# Spread from two defect populations in one gate stack

**Student:** An nMOS has hole traps in its SiO2 interlayer and electron traps in its HfO2 layer. Both scatter the threshold voltage from device to device. If I divide the variance by twice the mean shift, surely I get an average of the two step heights?

**Lecturer:** That depends on the signs of the steps, so let us settle those first. Hold the silicon at its threshold condition, with fixed surface potential and fixed silicon charge. Now add a sheet of charge $\sigma$ per area in the dielectric, at distance $d$ from the gate. Charge neutrality requires an extra gate charge $-\sigma$. By Gauss's law the displacement between gate and sheet changes by $-\sigma$, counted from gate to channel, and is unchanged beyond the sheet. The threshold voltage therefore changes by

$$\delta V_{\rm th}=-\sigma\int_0^{d}\frac{ds}{\varepsilon(s)} .$$

A captured electron has $\sigma<0$ and raises $V_{\rm th}$. A captured hole has $\sigma>0$ and lowers it.

**Student:** So the two populations pull against each other. What else do you assume?

**Lecturer:** Four premises, for a set of nominally identical devices at one fixed stress time:

1. The number $n_e$ of captured electrons is Poisson distributed with mean $N_e$, and the number $n_h$ of captured holes is Poisson distributed with mean $N_h$. Both means are positive.
2. Each electron raises $V_{\rm th}$ by a random amount $X_i$, exponentially distributed with mean $h_e$.
3. Each hole lowers $V_{\rm th}$ by a random amount $Y_j$, exponentially distributed with mean $h_h$.
4. All counts and steps are mutually independent, and the steps add.

The step heights $h_e$ and $h_h$ are positive magnitudes. The shift, positive when $V_{\rm th}$ rises, is

$$\Delta V=S_e-S_h,\qquad S_e=\sum_{i=1}^{n_e}X_i,\qquad S_h=\sum_{j=1}^{n_h}Y_j .$$

## Mean and variance

**Student:** For a fixed number of traps $n$, the variance of the summed steps is $n h^2$. Where would a factor of two come from?

**Lecturer:** From the fluctuating number. The generating function shows it. For one exponential step and $t<1/h$,

$$\langle e^{tX}\rangle=\int_0^\infty e^{tx}\,\frac{e^{-x/h}}{h}\,dx=\frac{1}{1-ht}.$$

For $n$ independent steps this is raised to the power $n$. Averaging over the Poisson count gives

$$\langle e^{tS}\rangle=\sum_{n=0}^\infty e^{-N}\frac{N^n}{n!}\,\frac{1}{(1-ht)^n}
=\exp\!\left[N\left(\frac{1}{1-ht}-1\right)\right]=\exp\!\left(\frac{Nht}{1-ht}\right).$$

Since $S_e$ and $S_h$ are independent, the logarithms add. The minus sign in front of $S_h$ replaces $t$ by $-t$ in its term:

$$K(t)=\ln\langle e^{t\Delta V}\rangle=\frac{N_eh_e\,t}{1-h_et}-\frac{N_hh_h\,t}{1+h_ht},\qquad -\frac1{h_h}<t<\frac1{h_e}.$$

The first derivative at $t=0$ is the mean, and the second is the variance. Differentiating,

$$K'(t)=\frac{N_eh_e}{(1-h_et)^2}-\frac{N_hh_h}{(1+h_ht)^2},\qquad
K''(t)=\frac{2N_eh_e^2}{(1-h_et)^3}+\frac{2N_hh_h^2}{(1+h_ht)^3}.$$

Hence

$$\mu=N_eh_e-N_hh_h,\qquad \operatorname{Var}(\Delta V)=2\left(N_eh_e^2+N_hh_h^2\right).$$

**Student:** The mean subtracts, but the variance adds.

**Lecturer:** Yes. Reversing the sign of a random variable reverses its mean and leaves its variance alone. And the factor of two splits evenly: for each population, $Nh^2$ comes from the spread of the step heights and $Nh^2$ from the spread of the count.

## The apparent step

**Student:** Then let me describe the devices with one population, with mean number $N_a$ and step $\eta$.

**Lecturer:** Matching mean and variance requires $N_a\eta=\mu$ and $2N_a\eta^2=\operatorname{Var}(\Delta V)$. Take $\mu>0$, so that the net shift is positive. Dividing the second condition by twice the first gives

$$\boxed{\;\eta=\frac{\operatorname{Var}(\Delta V)}{2\mu}=\frac{N_eh_e^2+N_hh_h^2}{N_eh_e-N_hh_h}\;},\qquad N_a=\frac{\mu}{\eta}.$$

**Student:** I still see an average. Weight each step by its share of the shift.

**Lecturer:** You may, provided that both the steps and the shares carry signs. The signed steps are $+h_e$ and $-h_h$, and the shares of the mean shift are

$$w_e=\frac{N_eh_e}{\mu},\qquad w_h=-\frac{N_hh_h}{\mu},\qquad w_e+w_h=1.$$

Then $\eta=w_e\,(h_e)+w_h\,(-h_h)$, which reproduces the boxed result. But $w_e>1$ and $w_h<0$, so $\eta$ need not lie between the two step heights. Subtract $h_e$ to see this:

$$\eta-h_e=\frac{N_eh_e^2+N_hh_h^2-N_eh_e^2+N_hh_hh_e}{\mu}
=\frac{N_hh_h\,(h_h+h_e)}{\mu}>0.$$

The apparent step exceeds the electron step, whatever the size of the hole step.

**Student:** Does it exceed the hole step as well?

**Lecturer:** Under a condition. The same subtraction gives

$$\eta-h_h=\frac{N_eh_e\,(h_e-h_h)+2N_hh_h^2}{\mu},$$

so $\eta>h_h$ when $2N_hh_h^2>N_eh_e(h_h-h_e)$. As the two mean contributions approach balance, $\mu\to0^+$ while the variance stays positive, and $\eta$ grows without bound.

**Student:** And the apparent number of traps?

**Lecturer:** It is too small. From $N_a=\mu^2/(N_eh_e^2+N_hh_h^2)$, the numerator is below $(N_eh_e)^2$ and the denominator is above $N_eh_e^2$. So $N_a<N_e$: the description has fewer traps than the electron population alone.

**Student:** When would my ordinary average be right?

**Lecturer:** When two populations, numbered 1 and 2, shift $V_{\rm th}$ in the same direction. Then the mean is $N_1h_1+N_2h_2$, and

$$\eta_{\rm same}=\frac{N_1h_1}{N_1h_1+N_2h_2}\,h_1+\frac{N_2h_2}{N_1h_1+N_2h_2}\,h_2 .$$

Both weights are positive and sum to one, so this average lies between $h_1$ and $h_2$.

## The far tails

**Student:** At least the larger step must control the far tail.

**Lecturer:** With opposite signs, each tail has its own step. Consider a large positive shift $x$ and write $u=x/h_e$. We can enclose $P(\Delta V>x)$ between two bounds.

For the lower bound, pick one way to exceed $x$: exactly one electron, no hole, and an electron step above $x$. By independence,

$$P(\Delta V>x)\ \ge\ N_e\,e^{-N_e-N_h}\,e^{-u}.$$

For the upper bound, note that $S_h\ge0$, so $\Delta V>x$ implies $S_e>x$. Markov's inequality applied to $e^{tS_e}$, with $\theta=h_et$ and $0<\theta<1$, gives

$$P(\Delta V>x)\le P(S_e>x)\le \exp\!\left(\frac{N_e\theta}{1-\theta}-u\theta\right).$$

The exponent has derivative $N_e/(1-\theta)^2-u$, which increases with $\theta$. For $u>N_e$ the minimum is therefore at $1-\theta=\sqrt{N_e/u}$. Inserting it,

$$\frac{N_e\theta}{1-\theta}-u\theta=\left(\sqrt{N_eu}-N_e\right)-\left(u-\sqrt{N_eu}\right)=-\left(\sqrt u-\sqrt{N_e}\right)^2 .$$

So, for $x>N_eh_e$,

$$N_e\,e^{-N_e-N_h}\,e^{-x/h_e}\ \le\ P(\Delta V>x)\ \le\ \exp\!\left[-\left(\sqrt{x/h_e}-\sqrt{N_e}\right)^2\right].$$

Take minus the logarithm, divide by $x$, and let $x$ grow. Both bounds tend to $1/h_e$, hence

$$\lim_{x\to\infty}\frac{-\ln P(\Delta V>x)}{x}=\frac1{h_e}.$$

**Student:** Even if the hole step is much larger?

**Lecturer:** Even then. A large hole step moves the device in the other direction. Exchanging the roles of the populations gives the opposite tail:

$$\lim_{y\to\infty}\frac{-\ln P(\Delta V<-y)}{y}=\frac1{h_h}.$$

**Student:** So where does the larger step win?

**Lecturer:** In the same-direction case. Let $h_1\ge h_2$. The generating function of the summed shift is finite for $0<t<1/h_1$, so Markov's inequality gives a decay rate of at least $t$ for every such $t$, and thus at least $1/h_1$. The event with one trap of population 1 and none of population 2 has probability $N_1e^{-N_1-N_2}e^{-x/h_1}$ of exceeding $x$, so the rate is at most $1/h_1$. The larger step sets the rate.

**Student:** What does this do to my one-population description of the nMOS?

**Lecturer:** Its upper tail has rate $1/\eta$, by the same argument with a single population. We showed that $\eta>h_e$, so its tail falls more slowly than the true one. More precisely, its tail probability is at least $N_ae^{-N_a}e^{-x/\eta}$. Dividing the upper bound for the true tail by this gives

$$\frac{P(\Delta V>x)}{P_{\rm one}(\Delta V>x)}\le \frac{e^{N_a-N_e}}{N_a}\exp\!\left[-x\left(\frac1{h_e}-\frac1\eta\right)+2\sqrt{\frac{N_ex}{h_e}}\right]\longrightarrow0 .$$

The linear term beats the square root. Far enough out, your description overstates the probability of a large positive shift. It also gives zero probability to negative shifts, whereas the two-population model gives them a positive one, for instance through devices with no electron and at least one hole.

## One numerical illustration

**Student:** Show me that this matters at a finite voltage.

**Lecturer:** Take a model nMOS with these assumed parameters:

| Population | Mean number | Mean step height | Direction |
|---|---:|---:|---|
| HfO2 electron traps | 20 | 2 mV | raises $V_{\rm th}$ |
| SiO2 interlayer hole traps | 3 | 4 mV | lowers $V_{\rm th}$ |

The mean shift is $\mu=$ 28 mV, and the standard deviation is 16 mV. The apparent step and number are

$$\eta=\frac{N_eh_e^2+N_hh_h^2}{N_eh_e-N_hh_h}\ \text{: 4.57 mV},\qquad N_a=\frac{\mu}{\eta}\ \text{: 6.12}.$$

**Student:** That step is larger than both of the steps in the table!

**Lecturer:** As the signed weights require: $w_e$ is 1.43 and $w_h$ is −0.429. Your ordinary average, with both contributions counted as positive, would have given 2.46 mV.

The apparent step is plotted here against the mean number of hole traps $N_h$, with $N_e=$ 20, $h_e=$ 2 mV and $h_h=$ 4 mV held fixed. With opposite directions it starts at the electron step, passes the hole step and climbs ever more steeply as holes are added. The ordinary average never leaves the range between the two step heights.

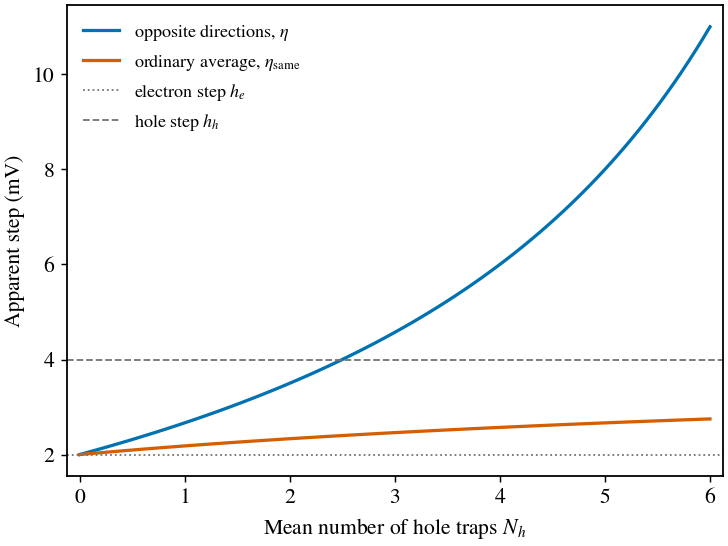

Now set a limit of $x=$ 100 mV on the positive shift. For one population with mean number $N$ and step $h$, a sum of $n$ steps has a gamma distribution, so

$$P(S>x)=\sum_{n=1}^{\infty}e^{-N}\frac{N^n}{n!}\left[1-\frac{\gamma(n,x/h)}{(n-1)!}\right],\qquad \gamma(n,u)=\int_0^u v^{n-1}e^{-v}\,dv .$$

With $N_a$ and $\eta$, your description predicts that a fraction 6.47 × 10⁻⁴ of the devices exceeds the limit. With $N_e$ and $h_e$, the electron traps alone give 9.28 × 10⁻⁵.

**Student:** But the second number leaves out the holes.

**Lecturer:** And that makes it an upper bound, because $P(\Delta V>x)\le P(S_e>x)$. The one-population description therefore overstates the exceedance probability in this model by a factor of at least about 7.0. It matches the mean and the variance, yet its apparent step belongs to neither population, and the upper tail follows the electron step.